\section*{Minimum film thickness in solution shearing}

A blade at rest holds a bead of polymer solution against a flat substrate, and the substrate is drawn away at speed $U$. The bead ends in a curved meniscus that feeds a wet film, and the wet film dries to a polymer layer of thickness $h$. The aim is to find the speed at which $h$ is least, and the value of $h$ there. Each question marked \textbf{Predict} is answered by the lines that follow it.

\subsection*{1. Premises and conventions}

All flows are steady, uniform across the coating width, and counted per unit width.
\begin{enumerate}
\item The reservoir under the blade supplies solution with polymer volume fraction $c$. Volumes add on mixing, and diffusion of polymer back into the reservoir is neglected.
\item Solvent evaporates from the meniscus at a rate $Q$, the volume of liquid solvent lost per unit time and unit width. $Q$ does not depend on $U$.
\item The evaporation counted in $Q$ takes place before the liquid reaches the short transition region where the meniscus turns into a flat wet film of thickness $h_w$. Loss of volume within the transition region is neglected.
\item The flat wet film later loses its remaining solvent without sideways flow. All its polymer stays behind as a layer free of pores.
\item In the transition region the liquid is Newtonian with viscosity $\mu$ and surface tension $\gamma$, both independent of $U$. Inertia and gravity are neglected.
\item The rest of the meniscus has the static shape: a circular arc of radius $R$, set by the blade and independent of $U$, which would touch the substrate tangentially. The capillary number
\begin{equation}
\mathrm{Ca}=\frac{\mu U}{\gamma}
\end{equation}
is small, and results are taken to leading order in it.
\end{enumerate}

\subsection*{2. Two balances give the dry thickness}

\textbf{Predict.} Liquid enters the meniscus from the reservoir. By which two routes does volume leave, and by which route does polymer leave?

Volume leaves as vapour and as wet film. Polymer leaves with the film alone, since premise 2 counts solvent in the vapour. Let $q$ be the volume flow from the reservoir into the meniscus. The flat film is carried along with the substrate, so its volume flow is $Uh_w$. In the steady state the volume balance is
\begin{equation}
q=Q+Uh_w .
\label{eq:volume}
\end{equation}
The polymer volume entering per unit time is $cq$. By premise 4 the polymer leaving per unit time is $Uh$. Hence
\begin{equation}
cq=Uh .
\label{eq:polymer}
\end{equation}
Inserting \eqref{eq:volume} in \eqref{eq:polymer} and dividing by $U$ gives
\begin{equation}
h=c\left(\frac{Q}{U}+h_w\right).
\label{eq:sum}
\end{equation}
The sum of an evaporative and an entrained part thus follows from conservation. The first part counts the polymer carried in by the share $Q$ of the inflow $q$, which makes up for the evaporated volume. The second counts the polymer that the wet film would hold if its composition were that of the reservoir.

What remains is the dependence of $h_w$ on $U$.

\subsection*{3. Flow in the transition region}

Let $x$ run along the substrate from the flat film towards the meniscus, and let $y$ be the height above the substrate. In the frame of the blade the substrate moves with velocity $-U$ along $x$. The liquid surface lies at $y=\eta(x)$, with $\eta\to h_w$ as $x\to-\infty$.

To leading order in the slope, the pressure $p$ does not vary with $y$, and the velocity $v$ along $x$ obeys
\begin{equation}
\mu\frac{\partial^2 v}{\partial y^2}=\frac{dp}{dx},\qquad v(0)=-U,\qquad \left.\frac{\partial v}{\partial y}\right|_{y=\eta}=0 .
\end{equation}
The first condition is no slip at the substrate, the second is absence of shear stress at the free surface. Two integrations over $y$ give
\begin{equation}
v=-U+\frac{1}{\mu}\frac{dp}{dx}\left(\frac{y^2}{2}-\eta y\right).
\end{equation}
Integrating from $0$ to $\eta$ gives the volume flow along $x$:
\begin{equation}
\int_0^{\eta}v\,dy=-U\eta-\frac{\eta^3}{3\mu}\frac{dp}{dx}.
\label{eq:flux}
\end{equation}

\textbf{Predict.} The surface curves upwards towards the meniscus, so $\eta''>0$. Is the liquid pressure there above or below that of the gas?

It is below: the gas lies on the concave side of the surface, and the pressure is higher on the concave side. For small slope the Young--Laplace law reads
\begin{equation}
p=p_{\mathrm{gas}}-\gamma\eta'' ,\qquad \frac{dp}{dx}=-\gamma\eta''' .
\end{equation}
By premise 3 the flow \eqref{eq:flux} is the same at every $x$ in this region. In the flat film it equals $-Uh_w$. Therefore
\begin{equation}
-U\eta+\frac{\gamma\eta^3}{3\mu}\eta'''=-Uh_w
\quad\Longrightarrow\quad
\eta'''=3\,\mathrm{Ca}\,\frac{\eta-h_w}{\eta^3}.
\label{eq:LL}
\end{equation}

\subsection*{4. Scaling out the speed}

\textbf{Predict.} Measure heights in units of $h_w$. Which unit of length along $x$ removes $\mathrm{Ca}$ from \eqref{eq:LL}?

Put $\eta=h_wH(\xi)$ and $x=\ell\xi$. The left side becomes $(h_w/\ell^3)H'''$, and the right side becomes $(3\,\mathrm{Ca}/h_w^2)(H-1)/H^3$. The prefactors agree if
\begin{equation}
\ell=h_w(3\,\mathrm{Ca})^{-1/3},
\end{equation}
and then
\begin{equation}
H'''=\frac{H-1}{H^3},\qquad H\to1\ \text{as}\ \xi\to-\infty .
\label{eq:H}
\end{equation}
No parameter is left. The typical slope is $h_w/\ell=(3\,\mathrm{Ca})^{1/3}$, which is small when $\mathrm{Ca}$ is small.

To join the meniscus, the curvature $H''$ must approach a finite positive constant as $\xi\to+\infty$. This can be shown from \eqref{eq:H}. Close to the flat film write $H=1+\delta$ with small $\delta$, so that $\delta'''=\delta$. The solutions are
\begin{equation}
e^{\xi},\qquad e^{-\xi/2}\cos\frac{\sqrt3\,\xi}{2},\qquad e^{-\xi/2}\sin\frac{\sqrt3\,\xi}{2}.
\end{equation}

\textbf{Predict.} Which of these are compatible with a flat film at $\xi\to-\infty$?

The two oscillating solutions grow without bound in that direction, so $\delta=Ae^{\xi}$ remains. The film thickens towards the meniscus, hence $A>0$. By the unstable-manifold theorem, which applies because none of the three exponents has zero real part, the full equation has one solution curve leaving $H=1$ on this side. Changing $A$ merely shifts the origin of $\xi$.

On this curve $H-1$, $H'$ and $H''$ start positive. While $H>1$, equation \eqref{eq:H} makes $H'''$ positive, so $H''$, $H'$ and $H$ keep increasing and $H$ stays above 1. Since $H'''<1/H^2<1$, the solution does not diverge at finite $\xi$. Because $H''$ stays above a positive value from some point on, $H$ grows at least as fast as a multiple of $\xi^2$. Then $H'''<1/H^2$ has a finite integral up to $\xi=+\infty$, and $H''$ tends to a finite limit
\begin{equation}
\beta=\lim_{\xi\to+\infty}H''(\xi)>0 .
\end{equation}
This $\beta$ is a pure number, fixed by \eqref{eq:H} and independent of speed and liquid.

\subsection*{5. Joining the film to the meniscus}

\textbf{Predict.} The curvature in real lengths is $\eta''=(h_w/\ell^2)H''$. To what must its limit be equal?

The static arc of premise 6 touches the substrate tangentially and has curvature $1/R$ there. Matching the two regions gives
\begin{equation}
\frac{\beta h_w}{\ell^2}=\frac{\beta(3\,\mathrm{Ca})^{2/3}}{h_w}=\frac1R .
\end{equation}
Solving for the wet thickness gives the Landau--Levich law for this geometry:
\begin{equation}
h_w=\Lambda\,\mathrm{Ca}^{2/3},\qquad \Lambda=3^{2/3}\beta R .
\label{eq:wet}
\end{equation}
The length $\Lambda$ is proportional to the meniscus radius and independent of $U$. In terms of the speed,
\begin{equation}
h_w=D\,U^{2/3},\qquad D=\Lambda\left(\frac{\mu}{\gamma}\right)^{2/3}.
\label{eq:D}
\end{equation}
With \eqref{eq:sum} the dry thickness becomes
\begin{equation}
h(U)=c\left[\frac{Q}{U}+D\,U^{2/3}\right].
\label{eq:h}
\end{equation}
Here $Q$ has the unit m$^2$\,s$^{-1}$ and $D$ the unit m$^{1/3}$\,s$^{2/3}$, so both terms in the bracket are lengths.

\subsection*{6. The speed of least thickness}

\textbf{Predict.} One term falls with $U$ and the other rises. Are they equal at the minimum?

Differentiate \eqref{eq:h}:
\begin{equation}
\frac{dh}{dU}=c\left[-\frac{Q}{U^2}+\frac23D\,U^{-1/3}\right]
=\frac{2cD}{3U^2}\left[U^{5/3}-\frac{3Q}{2D}\right].
\label{eq:slope}
\end{equation}
The factor before the last bracket is positive. The bracket increases with $U$ and vanishes at
\begin{equation}
\boxed{U^*=\left(\frac{3Q}{2D}\right)^{3/5}}
\label{eq:Ustar}
\end{equation}
Thus $h$ falls for $U<U^*$ and rises for $U>U^*$, so $U^*$ is the single, global minimum of \eqref{eq:h} over positive speeds.

The ratio of the two parts at this speed is
\begin{equation}
\frac{Q/U^*}{D\,U^{*2/3}}=\frac{Q}{D\,U^{*5/3}}=\frac{Q}{D}\cdot\frac{2D}{3Q}=\frac23 .
\label{eq:ratio}
\end{equation}
The parts are therefore unequal: the evaporative part is two thirds of the entrained part. At the minimum the slopes of the two terms cancel, and their different exponents, $-1$ and $2/3$, fix the ratio.

\subsection*{7. The least thickness}

\textbf{Predict.} Given the ratio $2/3$, which multiple of the entrained part is the whole?

The whole is $1+2/3=5/3$ of the entrained part. With \eqref{eq:Ustar},
\begin{equation}
h_{\min}=\frac53\,c\,D\,U^{*2/3}
=\frac53\left(\frac32\right)^{2/5}c\,Q^{2/5}D^{3/5}.
\label{eq:hmin}
\end{equation}
For calculation it is convenient to insert \eqref{eq:D}. Multiplying $U^{*5/3}=3Q/(2D)$ by $(\mu/\gamma)^{5/3}$ gives the capillary number at the minimum,
\begin{equation}
\mathrm{Ca}^*=\left(\frac{3\mu Q}{2\gamma\Lambda}\right)^{3/5},
\qquad U^*=\frac{\gamma}{\mu}\mathrm{Ca}^*,
\qquad h_{\min}=\frac53\,c\,\Lambda\,\mathrm{Ca}^{*2/3}.
\label{eq:Castar}
\end{equation}

\textbf{Predict.} If $c$ is halved while $Q$ and $D$ are held fixed, what happens to $U^*$ and to $h_{\min}$?

The speed $U^*$ does not contain $c$ and stays the same; $h_{\min}$ is halved. If instead $Q$ is raised at fixed $c$ and $D$, both quantities rise, $U^*$ as $Q^{3/5}$ and $h_{\min}$ as $Q^{2/5}$.

\subsection*{8. The shape of the curve and the admissible speeds}

At $U^*$ the evaporative part makes up $2/5$ of $h_{\min}$ and the entrained part $3/5$. Each part scales with its own power of $U$. With $u=U/U^*$, equation \eqref{eq:h} becomes
\begin{equation}
\frac{h}{h_{\min}}=\frac{2}{5u}+\frac35u^{2/3}.
\label{eq:shape}
\end{equation}
The parameters of the liquid have dropped out. The first derivative of the right side vanishes at $u=1$, and the second derivative there is $4/5-2/15=2/3$. To second order,
\begin{equation}
\frac{h}{h_{\min}}\approx1+\frac13(u-1)^2 .
\end{equation}
A small relative error in the speed therefore changes the thickness in second order.

\textbf{Predict.} The wet film is richer in polymer than the reservoir. Does this restrict the speeds for which the balances make sense?

It does. The polymer fraction in the wet film is
\begin{equation}
c_w=\frac{h}{h_w}=c\left(1+\frac{Q}{D\,U^{5/3}}\right),
\end{equation}
and it must stay below 1. Solving $c_w<1$ for $U$, and using $Q/D=\tfrac23U^{*5/3}$, gives
\begin{equation}
U>U_c=U^*\left[\frac{2c}{3(1-c)}\right]^{3/5}.
\label{eq:Uc}
\end{equation}
At the minimum $c_w=5c/3$, so $U^*$ is admissible if $c<3/5$. Premise 5 further requires that one value of $\mu$ serve for the compositions $c_w$ met over the range of speeds considered.

\subsection*{9. Numerical illustration: a diketopyrrolopyrrole polymer from chloroform}

Consider a model solution of a diketopyrrolopyrrole polymer in chloroform, prepared with 10~kg\,m$^{-3}$ of polymer. The following parameters are assumed:
\begin{itemize}
\item density of the dry polymer: 1100~kg\,m$^{-3}$;
\item viscosity: $\mu=$ 0.002~Pa\,s;
\item surface tension: $\gamma=$ 0.025~N\,m$^{-1}$;
\item entrainment length: $\Lambda=$ 0.2~mm;
\item evaporation per unit width: $Q=$ 0.001~mm$^2$\,s$^{-1}$.
\end{itemize}
The results below belong to this model.

The volume fraction is the mass concentration divided by the dry density, $c=$ 0.00909. Equation \eqref{eq:Castar} gives
\begin{equation}
U^*=\text{2.31}\ \text{mm\,s}^{-1}.
\end{equation}

\textbf{Predict.} Which part of the dry thickness will be the larger at this speed?

By \eqref{eq:ratio} it is the entrained part. The wet film is 649~nm thick. The entrained part of the dry thickness is $ch_w=$ 5.90~nm, and the evaporative part is $cQ/U^*=$ 3.93~nm. Together they give
\begin{equation}
h_{\min}=\text{9.83}\ \text{nm}.
\end{equation}

The slope scale $(3\,\mathrm{Ca}^*)^{1/3}$ is 0.082, and the lower speed limit \eqref{eq:Uc} is $U_c=$ 0.11~mm\,s$^{-1}$, below $U^*$. At half the optimal speed, which also lies above $U_c$, equation \eqref{eq:h} gives 11.6~nm; at twice the optimal speed it gives 11.3~nm. Both layers are thicker than the one coated at $U^*$.

The dry thickness $h$ and its two parts are plotted against the substrate speed $U$, with $c=$ 0.00909, $Q=$ 0.001~mm$^2$\,s$^{-1}$, $\Lambda=$ 0.2~mm, $\mu=$ 0.002~Pa\,s and $\gamma=$ 0.025~N\,m$^{-1}$ held fixed. The evaporative part falls and the entrained part rises, and the two cross at a speed below $U^*$. The whole is least only at $U^*$, where the entrained part is already the larger.

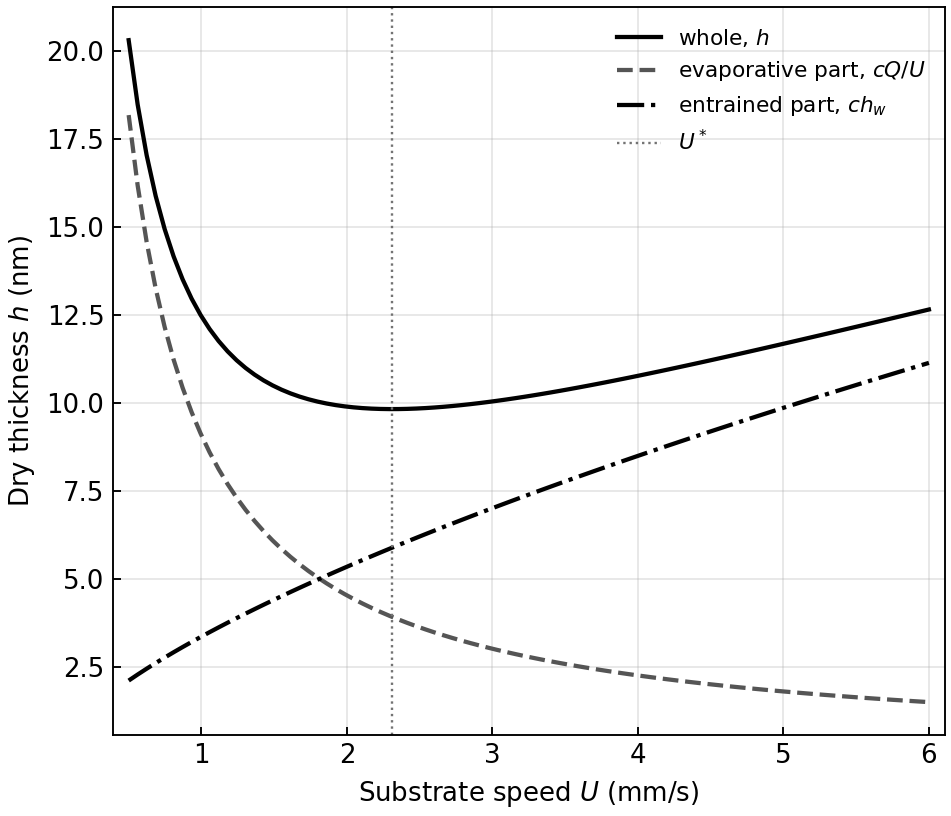

